# High-temperature expansion of gapped thermal integrals by regions

## The integrals

Let $x\ge0$ be a momentum and $y>0$ a gap, both scaled so that the mode energy in units of $k_BT$ is $\varepsilon=\sqrt{x^2+y^2}$. The Bose and Fermi thermal integrals are defined as

$$
J_B(y)=\int_0^\infty x^2\ln\left(1-e^{-\varepsilon}\right)dx,\qquad
J_F(y)=\int_0^\infty x^2\ln\left(1+e^{-\varepsilon}\right)dx. \tag{1}
$$

High temperature means small $y$. The integrands then contain two scales: a **soft region** $x\sim y$, where the gap is comparable to the momentum, and a **hard region** $x\sim1$, where it is a small correction. We treat each region with the expansion suited to it and add the results. Throughout, $\gamma$ is Euler's constant, $\zeta$ is the Riemann zeta function and $u=y^2$.

## Reduction to a simpler integral

Define

$$
g(\varepsilon)=\frac{1}{\varepsilon\,(e^{\varepsilon}-1)} .
$$

For $y>0$ the integrand of $J_B$ and its $u$-derivatives are smooth and decay exponentially in $x$, uniformly on closed bounded intervals of positive $u$. We may therefore differentiate under the integral sign. With $\partial\varepsilon/\partial u=1/(2\varepsilon)$,

$$
\frac{dJ_B}{du}=\frac12\int_0^\infty x^2g(\varepsilon)\,dx .
$$

On a function of $x^2+u$, the derivative $\partial/\partial u$ acts as $(2x)^{-1}\partial/\partial x$. Differentiate once more and integrate by parts. The boundary term $xg(\varepsilon)$ vanishes at both ends, so

$$
\frac{d^2J_B}{du^2}=-\frac14H(y),\qquad H(y)=\int_0^\infty g(\varepsilon)\,dx. \tag{2}
$$

Both $|\ln(1-e^{-\varepsilon})|$ and $g(\varepsilon)$ increase as $y$ decreases. By monotone convergence, the limit $y\to0$ may be taken inside the integrals for $J_B$ and $dJ_B/du$. Expanding in powers of $e^{-x}$ and integrating term by term gives

$$
J_B(0)=-2\zeta(4)=-\frac{\pi^4}{45},\qquad
\left.\frac{dJ_B}{du}\right|_{u\to0}=\frac{\zeta(2)}{2}=\frac{\pi^2}{12}. \tag{3}
$$

The same limit in $H$ diverges, because $g(x)\sim x^{-2}$ at small $x$. Thus $J_B$ has no Taylor series in $u$, and the obstruction lies at small momentum.

To isolate it, write $1/(e^\varepsilon-1)=\tfrac12\coth(\varepsilon/2)-\tfrac12$ and insert the partial-fraction expansion of the hyperbolic cotangent:

$$
g(\varepsilon)=\frac1{\varepsilon^2}-\frac1{2\varepsilon}+r(\varepsilon),\qquad
r(\varepsilon)=\sum_{k=1}^\infty\frac{2}{\varepsilon^2+4\pi^2k^2}. \tag{4}
$$

The function $r$ is bounded, with $0<r\le r(0)=1/12$. Now choose a cut $\Lambda$ with $y\ll\Lambda\ll1$ and write $H=H_s+H_h$, where $H_s$ covers $0<x<\Lambda$ and $H_h$ covers $x>\Lambda$. We keep every remainder, so the equations below hold for any positive $y$ and $\Lambda$. The inequalities serve to order the terms by size.

## The soft region

For $x<\Lambda$ the energy $\varepsilon$ is small, so the first two terms of (4) dominate. The ratio $x/y$ takes both small and large values, and its dependence must be kept in full. The elementary integrals give

$$
H_s=\frac1y\arctan\frac{\Lambda}{y}-\frac12\operatorname{arsinh}\frac{\Lambda}{y}+\int_0^\Lambda r(\varepsilon)\,dx .
$$

Use $\arctan z=\pi/2-\arctan(1/z)$ for $z>0$, and separate from $\operatorname{arsinh}z$ its large-$z$ form $\ln 2z$. Then

$$
H_s=\frac{\pi}{2y}-\frac1\Lambda-\frac12\ln\frac{2\Lambda}{y}+D+\int_0^\Lambda r(\varepsilon)\,dx, \tag{5}
$$

where

$$
D=\frac1\Lambda-\frac1y\arctan\frac{y}{\Lambda}
-\frac12\left[\operatorname{arsinh}\frac{\Lambda}{y}-\ln\frac{2\Lambda}{y}\right].
$$

At fixed $\Lambda$ this correction is $D=y^2/(3\Lambda^3)-y^2/(8\Lambda^2)+O(y^4)$.

The leading term $\pi/(2y)$ is the integral of $1/(x^2+y^2)$ over the positive axis. Half of it accumulates in $x<y$, and a fraction $(2/\pi)\arctan(y/\Lambda)$ lies beyond the cut, so it belongs to momenta $x\sim y$.

## The hard region

For $x>\Lambda$ and complex $u$ with $|u|<\Lambda^2$, the quantity $x^2+u$ has a positive real part. The integrand $g(\varepsilon)$ is then analytic in $u$ and decays exponentially in $x$. Hence $H_h$ is a power series in $y^2$ at fixed $\Lambda$: the hard region supplies neither odd powers of $y$ nor $\ln y$.

Its leading term is $\int_\Lambda^\infty g(x)\,dx$. To evaluate this, start from the Mellin integral $\int_0^\infty x^sg(x)\,dx=\Gamma(s)\zeta(s)$, valid for $\operatorname{Re}s>1$, and insert (4) below the cut:

$$
\Gamma(s)\zeta(s)=\frac{\Lambda^{s-1}}{s-1}-\frac{\Lambda^s}{2s}
+\int_0^\Lambda x^sr(x)\,dx+\int_\Lambda^\infty x^sg(x)\,dx .
$$

Since $r$ is bounded, both integrals on the right are analytic for $\operatorname{Re}s>-1$, and the identity extends to that half-plane by analytic continuation. Near $s=0$ we have $\Gamma(s)=1/s-\gamma+O(s)$ and $\zeta(s)=-\tfrac12-\tfrac s2\ln2\pi+O(s^2)$, so

$$
\Gamma(s)\zeta(s)=-\frac1{2s}+\frac{\gamma-\ln2\pi}{2}+O(s).
$$

On the right, $-\Lambda^s/(2s)=-1/(2s)-\tfrac12\ln\Lambda+O(s)$. The poles cancel, and the terms of order $s^0$ give

$$
\int_\Lambda^\infty g(x)\,dx=\frac1\Lambda+\frac12\ln\Lambda+\frac{\gamma-\ln2\pi}{2}-\int_0^\Lambda r(x)\,dx. \tag{6}
$$

The rest of $H_h$ is the integral of $g(\varepsilon)-g(x)$. The first two terms of (4) contribute through

$$
\int_\Lambda^\infty\left(\frac1{\varepsilon^2}-\frac1{x^2}\right)dx=\frac1y\arctan\frac y\Lambda-\frac1\Lambda,
$$

$$
\int_\Lambda^\infty\left(\frac1{\varepsilon}-\frac1{x}\right)dx=\ln\frac{2\Lambda}{y}-\operatorname{arsinh}\frac\Lambda y .
$$

The first of these minus half the second equals $-D$. Therefore

$$
H_h=\int_\Lambda^\infty g(x)\,dx-D+\int_\Lambda^\infty\left[r(\varepsilon)-r(x)\right]dx. \tag{7}
$$

## Adding the regions

Add (5) and (7), using (6). The terms $1/\Lambda$, $\ln\Lambda$ and $D$ cancel, and the three integrals over $r$ join into one that is independent of the cut:

$$
H(y)=\frac{\pi}{2y}+\frac12\left(\ln\frac{y}{4\pi}+\gamma\right)+\rho(y),\qquad
\rho(y)=\int_0^\infty\left[r(\varepsilon)-r(x)\right]dx. \tag{8}
$$

The logarithm arises from the term $-1/(2\varepsilon)$ in the overlap $y\ll x\ll1$, where it reduces to $-1/(2x)$. The soft region sets the lower end of this logarithmic integral and the hard region sets the upper end.

All terms in the series for $r(\varepsilon)-r(x)$ are negative, so sum and integral may be interchanged. With $\int_0^\infty 2\,dx/(x^2+a^2)=\pi/a$ for $a>0$,

$$
\rho(y)=\sum_{k=1}^\infty\frac1{2k}\left[\left(1+\frac{y^2}{4\pi^2k^2}\right)^{-1/2}-1\right]. \tag{9}
$$

The function $(1+t)^{-1/2}$ is decreasing and convex, so $-t/2<(1+t)^{-1/2}-1<0$ for $t>0$. Applied to each term, this gives

$$
-\frac{\zeta(3)\,y^2}{16\pi^2}<\rho(y)<0\qquad\text{for all }y>0. \tag{10}
$$

## The Bose expansion

By (8), the singularity of $H$ at $u=0$ is of order $u^{-1/2}$ and is integrable. We can thus integrate (2) twice from the initial values (3):

$$
J_B(y)=-\frac{\pi^4}{45}+\frac{\pi^2}{12}u-\frac14\int_0^u(u-v)\,H(\sqrt v)\,dv .
$$

The integrals needed are

$$
\int_0^u(u-v)\,v^p\,dv=\frac{u^{p+2}}{(p+1)(p+2)}\quad(p>-1),\qquad
\int_0^u(u-v)\ln v\,dv=\frac{u^2}{2}\left(\ln u-\frac32\right).
$$

The soft term $\pi/(2\sqrt v)$ contributes $-\tfrac14\cdot\tfrac\pi2\cdot\tfrac43u^{3/2}=-\pi y^3/6$. The second term of (8) equals $\tfrac14[\ln(v/16\pi^2)+2\gamma]$ and contributes $-(u^2/32)[\ln(u/16\pi^2)+2\gamma-\tfrac32]$. Collecting terms,

$$
\boxed{J_B(y)=-\frac{\pi^4}{45}+\frac{\pi^2y^2}{12}-\frac{\pi y^3}{6}-\frac{y^4}{32}\ln\frac{y^2}{a_B}+R_B(y)} \tag{11}
$$

with $a_B=16\pi^2e^{3/2-2\gamma}$, whose value is 223.10. The remainder is

$$
R_B(y)=-\frac14\int_0^u(u-v)\,\rho(\sqrt v)\,dv .
$$

The weight $u-v$ is positive, so (10) carries over to

$$
0<R_B(y)<\frac{\zeta(3)\,y^6}{384\pi^2}\qquad\text{for all }y>0. \tag{12}
$$

For $y<2\pi$, each term of (9) can be expanded by the binomial series, and the double sum converges absolutely. Summing over $k$ and integrating term by term gives

$$
R_B(y)=-\frac{y^4}{8}\sum_{l=1}^\infty\binom{-1/2}{l}\frac{\zeta(2l+1)}{(l+1)(l+2)}\left(\frac{y}{2\pi}\right)^{2l}. \tag{13}
$$

Its first term equals the upper bound in (12). Since (13) is a power series in $y^2$, the cubic term and the logarithm in (11) make up the whole part of $J_B$ that is nonanalytic in $y^2$ at the origin.

The Bose integral $J_B(y)$, found by numerical quadrature of (1), is plotted against $y$ together with the successive partial sums of (11). The sum that ends at the quadratic term lies above the integral, and the cubic term from the soft region overcorrects it. With the logarithmic term included, only $R_B$ is missing and the expansion stays close well beyond small $y$: at $y=2$ it gives −1.053, against −1.033 from quadrature.

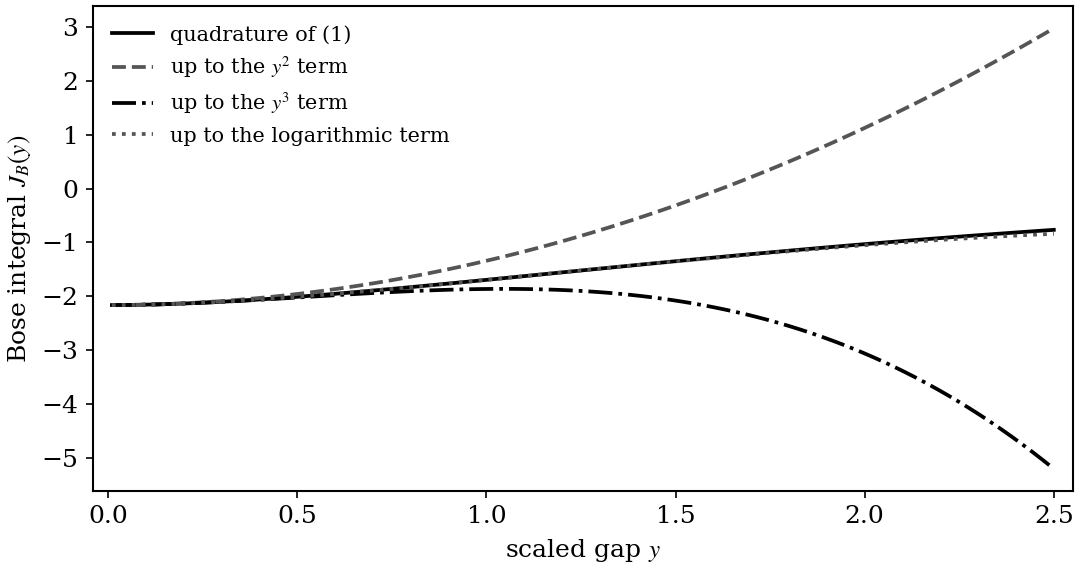

## The Fermi expansion

The identity $\ln(1+e^{-\varepsilon})=\ln(1-e^{-2\varepsilon})-\ln(1-e^{-\varepsilon})$, with the substitution $x\to x/2$ in the first term, gives

$$
J_F(y)=\tfrac18J_B(2y)-J_B(y).
$$

A term $y^m$ in $J_B$ is thereby multiplied by $2^{m-3}-1$. This factor is $-7/8$ for $m=0$, $-1/2$ for $m=2$ and zero for $m=3$. The logarithms combine as $2\ln(4y^2/a_B)-\ln(y^2/a_B)=\ln(16y^2/a_B)$. Hence

$$
\boxed{J_F(y)=\frac{7\pi^4}{360}-\frac{\pi^2y^2}{24}-\frac{y^4}{32}\ln\frac{y^2}{a_F}+R_F(y)} \tag{14}
$$

with $a_F=a_B/16=\pi^2e^{3/2-2\gamma}$, whose value is 13.944.

The remainder $R_F=\tfrac18R_B(2y)-R_B(y)$ is given by the same integral as $R_B$, with $\rho(y)$ replaced by

$$
2\rho(2y)-\rho(y)=\sum_{k\ \mathrm{odd}}\frac1k\left[\left(1+\frac{y^2}{\pi^2k^2}\right)^{-1/2}-1\right].
$$

The inequality used for (10), together with $\sum_{k\ \mathrm{odd}}k^{-3}=7\zeta(3)/8$, then yields $0<R_F<7\zeta(3)y^6/(384\pi^2)$ for all $y>0$.

The absence of a cubic term can be traced to the soft region. By (4), the Fermi counterpart of $g$ is

$$
\frac1{\varepsilon\,(e^\varepsilon+1)}=g(\varepsilon)-4g(2\varepsilon)=\frac1{2\varepsilon}+r(\varepsilon)-4r(2\varepsilon).
$$

The term $1/\varepsilon^2$, which comes from the growth of the Bose occupation as $1/\varepsilon$ and produced $y^3$, has cancelled. A term in $1/\varepsilon$ remains, and with it the logarithm.

## Transverse photons in a hydrogen plasma

Consider a model of a dilute, fully ionised, unmagnetised hydrogen plasma with electron and proton densities both equal to $n$. Assume that the particles respond to a wave as free nonrelativistic charges, without collisions or thermal motion. A transverse field $\mathbf E\propto e^{i\mathbf q\cdot\mathbf r-i\omega t}$ then drives the current $\mathbf j=i\epsilon_0\omega_p^2\mathbf E/\omega$, and Maxwell's equations in SI units give

$$
\omega^2=c^2q^2+\omega_p^2,\qquad
\omega_p^2=\frac{ne^2}{\epsilon_0}\left(\frac1{m_e}+\frac1{m_p}\right),
$$

where $e$ is the elementary charge. Treat the two polarisations at each $\mathbf q$ as independent quantum oscillators at temperature $T$, with energies measured from their ground states. Their free energy per volume is

$$
f=2k_BT\int\frac{d^3q}{(2\pi)^3}\ln\left(1-e^{-\hbar\omega/k_BT}\right)=A\,J_B(y),\qquad
A=\frac{(k_BT)^4}{\pi^2\hbar^3c^3},
$$

with $x=\hbar cq/k_BT$ and $y=\hbar\omega_p/k_BT$. At $y=0$ this is the black-body value $f_0=-\pi^4A/45$.

Take $T$ = 10⁵ K and $n$ = 10²⁰ cm⁻³. Then $k_BT$ = 8.62 eV and $\hbar\omega_p$ = 0.371 eV, so that $y$ = 0.0431 and $f_0$ = −2.522 × 10⁴ J/m³. Equation (11) gives the following contributions to the model's shift $f-f_0$.

| Term | Origin | Contribution (J/m³) | Running sum (J/m³) |
|---|---|---|---|
| $A\pi^2y^2/12$ | hard region | 17.80191 | 17.80191 |
| $-A\pi y^3/6$ | soft region | -0.48848 | 17.31343 |
| $-A(y^4/32)\ln(y^2/a_B)$ | both regions | 0.01470 | 17.32812 |

Numerical quadrature of (1) gives $f-f_0$ = 17.32812 J/m³, and by (12) the last running sum falls short of the model's shift by less than $A\zeta(3)y^6/(384\pi^2)$, which is 2.4 × 10⁻⁸ J/m³. The gap raises the free energy of the transverse modes by a fraction 6.87 × 10⁻⁴ of $|f_0|$. The soft modes, with $cq\sim\omega_p$, cancel the fraction $2y/\pi$ of the quadratic term, here 2.74 %.